\section*{Unbiased integer branching and split--join rules}

\subsection*{Conventions}

A population in diffusion Monte Carlo is a finite list of walkers, each with a position $R_k$ in configuration space and a weight $w_k>0$. For a real function $A(R)$ that is finite at these positions, write $A_k=A(R_k)$ and
\begin{equation}\label{eq:sums}
Q[A]=\sum_k w_kA_k,\qquad S=\sum_k w_k,\qquad \hat A=\frac{Q[A]}{S}.
\end{equation}
A prime marks a quantity after a rule of population control has acted. The symbols $\mathrm{E}$ and $\mathrm{Var}$ refer to the random numbers drawn by the rule, with the incoming population held fixed. These numbers are independent of one another and of the population. A rule is \emph{unbiased} if
\begin{equation}\label{eq:unbiased}
\mathrm{E}\,Q'[A]=Q[A]\quad\text{for every }A.
\end{equation}
Its \emph{added variance} is $\mathrm{Var}\,Q'[A]$. When the incoming population is itself random, the law of total variance shows that an unbiased rule raises the variance of $Q[A]$ by the mean of this quantity. For a pair of walkers we use
\begin{equation}\label{eq:pair}
W=w_1+w_2,\qquad p=\frac{w_1}{W},\qquad q=\frac{w_2}{W},\qquad s=pq\le\frac14 .
\end{equation}

\subsection*{Statement}

\textbf{Integer branching.} Replace a walker of weight $w$ by $M=\lfloor w+u\rfloor$ copies of unit weight at the same position, with $u$ uniform on $[0,1)$. With $f=w-\lfloor w\rfloor$,
\begin{equation}\label{eq:branch}
\mathrm{E}\,M=w,\qquad \mathrm{Var}\,M=f(1-f).
\end{equation}
The rule is unbiased, and no integer random variable of mean $w$ has a smaller variance.

\textbf{Splitting.} Replacing a walker by $m$ copies of weight $w/m$ at the same position leaves every $Q[A]$ unchanged.

\textbf{Joining.} Replace two walkers by one of weight $W$, placed at $R_1$ with probability $p$ and at $R_2$ with probability $q$. Then
\begin{equation}\label{eq:join}
S'=S,\qquad \mathrm{E}\,\hat A'=\hat A,\qquad \mathrm{Var}\,Q'[A]=w_1w_2\,(A_1-A_2)^2 .
\end{equation}
No other way of placing a single walker of weight $W$ is unbiased.

\textbf{Weight window.} If $S\ge 1/2$, a finite sequence of splits and joins brings every weight into $[1/2,2]$, conserves $S$ and preserves the expectation of every $\hat A$.

\subsection*{The setting: H$^-$}

We use Hartree atomic units, with energies in $E_{\mathrm h}$ and lengths in $a_0$, and fix the nucleus at the origin. A walker carries both electrons, $R=(\mathbf r_a,\mathbf r_b)$, and $r_{ab}=|\mathbf r_a-\mathbf r_b|$. The nonrelativistic Hamiltonian and the assumed trial function are
\begin{equation}\label{eq:model}
H=-\frac12\left(\nabla_a^2+\nabla_b^2\right)-\frac1{r_a}-\frac1{r_b}+\frac1{r_{ab}},\qquad
\Psi_T=e^{-\zeta(r_a+r_b)} .
\end{equation}
Since $-\frac12\nabla^2e^{-\zeta r}=(\zeta/r-\zeta^2/2)e^{-\zeta r}$, the local energy $E_L=H\Psi_T/\Psi_T$ is
\begin{equation}\label{eq:local}
E_L=-\zeta^2+(\zeta-1)\left(\frac1{r_a}+\frac1{r_b}\right)+\frac1{r_{ab}} .
\end{equation}
Weights are kept between 0.5 and 2. As a model population we assume positions drawn independently from the normalised $\Psi_T^2$, with weights and pairings chosen independently of the positions. Each electron then has the density $\rho(r)=(\zeta^3/\pi)e^{-2\zeta r}$. Angle brackets denote averages over these positions.

The last section shows that $\langle E_L\rangle=\zeta^2-11\zeta/8$. We take the minimising exponent $\zeta=11/16$, for which this mean is $E_0=-\zeta^2=-0.4727\,E_{\mathrm h}$. By \eqref{eq:unbiased}, an unbiased rule that conserves $S$ must leave the mean energy of the model population at $E_0$.

\subsection*{A wrong attempt: joining at the averaged position}

\emph{The argument of this section is wrong, and so is its answer.}

The attempt seeks a join that needs no random number. It gives the new walker the summed weight and places it at the weighted mean of the two positions,
\begin{equation}\label{eq:w1}
R_*=pR_1+qR_2 .
\end{equation}
The total weight is conserved, and so is the weighted sum of each coordinate:
\begin{equation}\label{eq:w2}
WR_*=w_1R_1+w_2R_2 .
\end{equation}
Because an observable is a function of the coordinates, the attempt carries this over to observables:
\begin{equation}\label{eq:w3}
WA(R_*)=w_1A_1+w_2A_2\qquad\text{(wrong)}.
\end{equation}
It concludes that the join is unbiased and adds no variance. It therefore treats the joined walkers as a sample of $\Psi_T^2$ and takes their mean local energy for the energy of the trial function. For pairs of equal weight in H$^-$ this gives
\begin{equation}\label{eq:w4}
E_0=\langle E_L(R_*)\rangle=-0.4337\,E_{\mathrm h}\qquad\text{(wrong)}.
\end{equation}

\subsection*{The symptom}

\emph{The population contracts under the averaged rule, although no propagation step has been taken.}

Checks of the total weight and of the mean position do not reveal the fault, since \eqref{eq:w2} holds. The second moment does. Inserting \eqref{eq:w1} and expanding the square gives
\begin{equation}\label{eq:shrink}
W|R_*|^2-w_1|R_1|^2-w_2|R_2|^2=-\frac{w_1w_2}{W}\,|R_1-R_2|^2 .
\end{equation}
The right side is negative for every pair of distinct positions, so the errors of different joins cannot cancel.

In the H$^-$ model an electron of the joined walker sits at $p\mathbf r+q\mathbf r'$, where $\mathbf r$ and $\mathbf r'$ are independent, have zero mean and have mean square $3/\zeta^2$. Let a subscript $*$ mark averages taken at the averaged position. The cross term vanishes, and $p^2+q^2=1-2s$, so
\begin{equation}\label{eq:r2}
\langle r_a^2\rangle_*=(1-2s)\,\frac{3}{\zeta^2}.
\end{equation}
One join at equal weights halves the mean square radius, from 6.35 to 3.17 $a_0^2$. After $j$ rounds of such joins among independent walkers the factor is $2^{-j}$. The test is thus to apply the joining rule alone and compare the weighted second moment before and after.

A single pair also exposes the fault. Take $R_1=(\mathbf a,\mathbf b)$ and $R_2=(\mathbf b,\mathbf a)$, with $\mathbf a$, $\mathbf b$ and $\mathbf a\pm\mathbf b$ all nonzero. These configurations differ by exchange of the electrons and have the same local energy, so \eqref{eq:w3} predicts that value at $R_*$ too. But the electron separation at $R_*$ is $|p-q|\,|\mathbf a-\mathbf b|$. As the weights become equal, the nuclear terms in \eqref{eq:local} stay finite while the repulsion diverges.

\subsection*{The faulty line}

\emph{The faulty line is \eqref{eq:w3}, which was meant to justify the placement \eqref{eq:w1}. It equates a function of the mean position with the mean of the function.}

Equation \eqref{eq:w2} establishes \eqref{eq:w3} for affine functions, whereas \eqref{eq:unbiased} demands it for all functions. To find the missing term, put $d=R_1-R_2$ and $g(t)=A(R_2+td)$, and let $g$ be twice continuously differentiable on $[0,1]$. Then $A_2=g(0)$, $A_1=g(1)$ and $A(R_*)=g(p)$. Integration by parts gives
\begin{equation}\label{eq:parts}
\begin{aligned}
\int_0^p qt\,g''(t)\,dt&=pq\,g'(p)-q\,[g(p)-g(0)],\\
\int_p^1 p(1-t)\,g''(t)\,dt&=-pq\,g'(p)+p\,[g(1)-g(p)].
\end{aligned}
\end{equation}
The first derivatives cancel in the sum, and the correct form of \eqref{eq:w3} is
\begin{equation}\label{eq:defect}
WA(R_*)=w_1A_1+w_2A_2-W\int_0^1K(t)\,g''(t)\,dt ,
\end{equation}
with $K(t)=qt$ for $t\le p$ and $K(t)=p(1-t)$ for $t\ge p$. The kernel is nonnegative and has area $s/2$. The averaged rule therefore underestimates strictly convex observables and overestimates strictly concave ones. For $A=|R|^2$ we have $g''=2|d|^2$, and \eqref{eq:defect} reproduces \eqref{eq:shrink}.

\subsection*{The mended derivation}

\textbf{Joining.} Let the new walker have weight $W$ and a position with a probability law $\mu$ that is still to be found. The other walkers are untouched, so \eqref{eq:unbiased} reads
\begin{equation}\label{eq:law}
W\int A\,d\mu=w_1A_1+w_2A_2\quad\text{for every }A .
\end{equation}
Suppose $R_1\ne R_2$. Choosing for $A$ the function that is $1$ at $R_1$ and $0$ elsewhere gives probability $p$ to the point $R_1$. The same choice at $R_2$ gives that point probability $q$. Since $p+q=1$, no probability remains for any other position, $R_*$ included. If $R_1=R_2$, the same argument puts the walker at the common position.

Conversely, this law satisfies \eqref{eq:law}, because $W(pA_1+qA_2)=w_1A_1+w_2A_2$. The new walker contributes $WA_1$ or $WA_2$, and these values deviate from their mean by $Wq(A_1-A_2)$ and $-Wp(A_1-A_2)$. Hence
\begin{equation}\label{eq:joinvar}
\mathrm{Var}\,Q'[A]=W^2(pq^2+qp^2)(A_1-A_2)^2=w_1w_2\,(A_1-A_2)^2 .
\end{equation}
The total weight is the same in both outcomes, so dividing by $S$ gives $\mathrm{E}\,\hat A'=\hat A$. This proves \eqref{eq:join}. Because the law is unique, this variance cannot be lowered by another unbiased placement of a walker of weight $W$. For the exchanged pair considered above, the local energies agree, and the mended join leaves $Q[E_L]$ unchanged in either outcome.

\textbf{Splitting.} The $m$ copies contribute $m(w/m)A(R)=wA(R)$. No random number is drawn, so the added variance is zero.

\textbf{Integer branching.} Write $w=n+f$ with $n=\lfloor w\rfloor$. Then $M=n+1$ for $u\ge1-f$, which has probability $f$, and $M=n$ otherwise. The variable $M-n$ has mean $f$ and mean square $f$, which proves \eqref{eq:branch}. The copies contribute $MA(R)$, with mean $wA(R)$ and variance $f(1-f)A(R)^2$. Setting $A=1$ shows that the total weight is conserved in the mean and acquires the variance $f(1-f)$.

For the minimum, let $M$ be any integer random variable with mean $w$ and finite variance. No integer lies strictly between $n$ and $n+1$, so $(M-n)(M-n-1)\ge0$. Writing the two factors as $M-w+f$ and $M-w-(1-f)$ and taking the expectation gives
\begin{equation}\label{eq:min}
0\le\mathrm{E}\,[(M-n)(M-n-1)]=\mathrm{Var}\,M-f(1-f).
\end{equation}
Equality requires $M$ to be $n$ or $n+1$ with probability one, and the mean then fixes the two probabilities to be those of $\lfloor w+u\rfloor$.

\textbf{Weight window.} While at least two walkers are lighter than $1/2$, join two of them. Each join removes a walker, so this stage ends. If one light walker remains, join it with any other; a partner exists because $S\ge1/2$. All weights are now at least $1/2$. Finally, split every walker heavier than $2$ into two halves, repeating as needed. Each half is heavier than $1$, so after finitely many splits all weights lie in $[1/2,2]$.

Each operation conserves $S$ and satisfies \eqref{eq:unbiased} for the population it receives, provided the partners are chosen before its random number is drawn. Taking conditional expectations from the last operation back to the first proves \eqref{eq:unbiased} for the whole sequence.

\subsection*{Size of the error in H$^-$}

\emph{In the model population with $\zeta=11/16$, the averaged rule raises the mean local energy of a joined walker by}
\begin{equation}\label{eq:shift}
\Delta E=\langle E_L\rangle_*-E_0=\frac{\zeta}{8}\,s^2(6+5s).
\end{equation}
\emph{The mended rule causes no shift. It adds to $Q[E_L]$ a mean variance $2w_1w_2\sigma^2$ per join, where the variance of the local energy under $\Psi_T^2$ is}
\begin{equation}\label{eq:sigma}
\sigma^2=\zeta^2\left[2(\zeta-1)^2+\frac{\zeta-1}{2}+\frac{53}{192}\right].
\end{equation}

\textbf{Proof of the shift.} The Fourier transforms of $1/r$ and $1/r^2$ are $4\pi/k^2$ and $2\pi^2/k$. For an isotropic random vector with characteristic function $\chi(k)=\langle e^{i\mathbf k\cdot\mathbf r}\rangle$, Parseval's theorem then gives
\begin{equation}\label{eq:fourier}
\left\langle\frac1r\right\rangle=\frac2\pi\int_0^\infty\chi\,dk,\qquad
\left\langle\frac1{r^2}\right\rangle=\int_0^\infty k\,\chi\,dk .
\end{equation}
The density $\rho$ has $\chi=(1+x^2)^{-2}$, with $x=k/(2\zeta)$. Characteristic functions of independent vectors multiply, so $p\mathbf r+q\mathbf r'$ has $\chi=(1+p^2x^2)^{-2}(1+q^2x^2)^{-2}$. The two electrons of the joined walker are independent, and their separation has the square of this function. Thus $\langle1/r_a\rangle_*=4\zeta J_2/\pi$ and $\langle1/r_{ab}\rangle_*=4\zeta J_4/\pi$, where
\begin{equation}\label{eq:J}
J_\ell=\int_0^\infty\frac{dx}{(1+p^2x^2)^\ell\,(1+q^2x^2)^\ell}.
\end{equation}
Partial fractions give, for positive $\alpha$ and $\beta$,
\begin{equation}\label{eq:G}
\int_0^\infty\frac{dx}{(\alpha+p^2x^2)(\beta+q^2x^2)}
=\frac{\pi}{2\sqrt{\alpha\beta}\,\left(q\sqrt\alpha+p\sqrt\beta\right)} .
\end{equation}
To obtain $J_\ell$, differentiate $\ell-1$ times with respect to each of $\alpha$ and $\beta$, divide by $[(\ell-1)!]^2$ and set $\alpha=\beta=1$. With $p+q=1$ the results are
\begin{equation}\label{eq:moments}
\left\langle\frac1{r_a}\right\rangle_*=\zeta(1+s),\qquad
\left\langle\frac1{r_{ab}}\right\rangle_*=\frac\zeta8\left(5+5s+6s^2+5s^3\right).
\end{equation}
At $s=0$ the walker is not displaced, and these reduce to the averages under $\Psi_T^2$, namely $\zeta$ and $5\zeta/8$. Substitution in \eqref{eq:local} yields
\begin{equation}\label{eq:energy}
\langle E_L\rangle_*=\zeta^2-\frac{11}{8}\zeta+\zeta\left(2\zeta-\frac{11}{8}\right)s+\frac\zeta8\,s^2(6+5s).
\end{equation}
The first two terms are the mean $\langle E_L\rangle$ stated earlier. The term linear in $s$ vanishes at $\zeta=11/16$, which leaves \eqref{eq:shift}. At $s=1/4$, equation \eqref{eq:energy} gives the number that \eqref{eq:w4} mistook for $E_0$.

\textbf{Proof of the variance.} For independent positions, $\langle(A_1-A_2)^2\rangle$ is twice the variance of $A$, so \eqref{eq:joinvar} averages to $2w_1w_2\sigma^2$. The second formula in \eqref{eq:fourier} gives $\langle r_a^{-2}\rangle=2\zeta^2$ and $\langle r_{ab}^{-2}\rangle=2\zeta^2/3$. The transform of $\rho/r$ is $\zeta/(1+x^2)$, and the first formula, applied to $\zeta(1+x^2)^{-3}$, gives $\langle(r_ar_{ab})^{-1}\rangle=3\zeta^2/4$. Hence $1/r_a$ has variance $\zeta^2$, $1/r_{ab}$ has variance $53\zeta^2/192$, and their covariance is $\zeta^2/8$. The same holds for $1/r_b$, which is independent of $1/r_a$. Combining these with the coefficients in \eqref{eq:local} gives \eqref{eq:sigma}, so that $\sigma=0.386\,E_{\mathrm h}$.

\textbf{One join.} The table lists averages for the joined walker in atomic units. The weights in the last three rows are assumed values below the lower threshold.

\begin{center}
\begin{tabular}{llcccc}
\hline
Rule & $w_1,\ w_2$ & $\langle r_a^2\rangle$ & $\langle1/r_a\rangle$ & $\langle1/r_{ab}\rangle$ & $\langle E_L\rangle$\\
\hline
mended & any & 6.35 & 0.6875 & 0.4297 & $-0.4727$\\
averaged & 0.4, 0.1 & 4.32 & 0.7975 & 0.5134 & $-0.4577$\\
averaged & 0.4, 0.2 & 3.53 & 0.8403 & 0.5554 & $-0.4425$\\
averaged & 0.4, 0.4 & 3.17 & 0.8594 & 0.5760 & $-0.4337$\\
\hline
\end{tabular}
\end{center}

The shift \eqref{eq:shift} increases with $s$ and is largest at equal weights, where $\Delta E=0.0389\,E_{\mathrm h}$, or 1.06 eV. It is the sum of two contributions of opposite sign: $-0.107\,E_{\mathrm h}$ from the terms in $1/r_a$ and $1/r_b$, and $0.146\,E_{\mathrm h}$ from the repulsion.

The same two light walkers could instead undergo integer branching, independently and with $f=w_i$. For the centred observable $A=E_L-E_0$ this adds the mean variance $[w_1(1-w_1)+w_2(1-w_2)]\sigma^2$. That exceeds the mean variance added by the mended join by $W(1-W)\sigma^2$, which is positive because both weights are below $1/2$.

\textbf{One pass over a population.} Assume 200 walkers of weight $w=0.4$, 800 of unit weight and 50 of weight 2.4, so that the total weight $S$ is 1000. The window rule splits each heavy walker into two of weight 1.2, which changes no average. It joins the light walkers in $N_p$ pairs, each of weight 0.8. The joined walkers carry the fraction $\Phi=2N_pw/S=0.080$ of the total weight.

Let $b$ be the bias of $\hat E_L$ under the averaged rule, and $\delta^2$ the mean variance that the mended rule adds to $\hat E_L$. The shifts of the separate joins add, and so do their variances, giving
\begin{equation}\label{eq:pass}
b=\Phi\,\Delta E,\qquad
\delta=\frac{\sqrt{2N_pw^2\sigma^2}}{S}=\sigma\sqrt{\frac{\Phi w}{S}} .
\end{equation}
For one pass over this model population, $b$ is 84.8 meV and $\delta$ is 59.4 meV. By \eqref{eq:r2}, the averaged rule also lowers the population's mean square radius by the fraction $\Phi/2$, or 4.0 percent.

If the population is enlarged with the proportions of the three weights held fixed, $b$ stays the same while $\delta$ falls as $S^{-1/2}$. The two are equal at $S=w\sigma^2/(\Phi\,\Delta E^2)$, which is 491 in the model. With a population larger by an assumed factor of 100, the mended rule adds a standard deviation of 5.94 meV, while the averaged rule still shifts the energy by 84.8 meV.

The bias $b$ of the averaged rule is compared with the standard deviation $\delta$ added by the mended rule in the figure, which plots both against the total weight $S$ for one pass at fixed $w=0.4$ and $\Phi=0.080$. On the logarithmic axes $b$ is horizontal, while $\delta$ is a line of slope $-1/2$ that crosses it at $S=491$. In a smaller population the bias lies below the noise of an unbiased join; in a larger one it exceeds that noise by a factor that grows as $\sqrt S$.

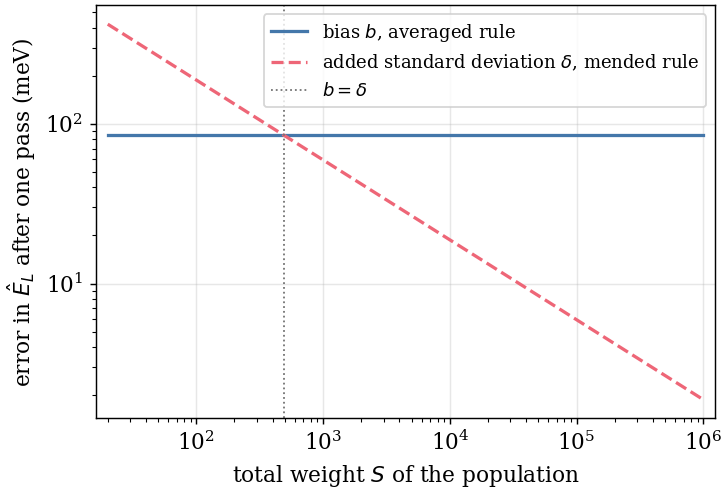

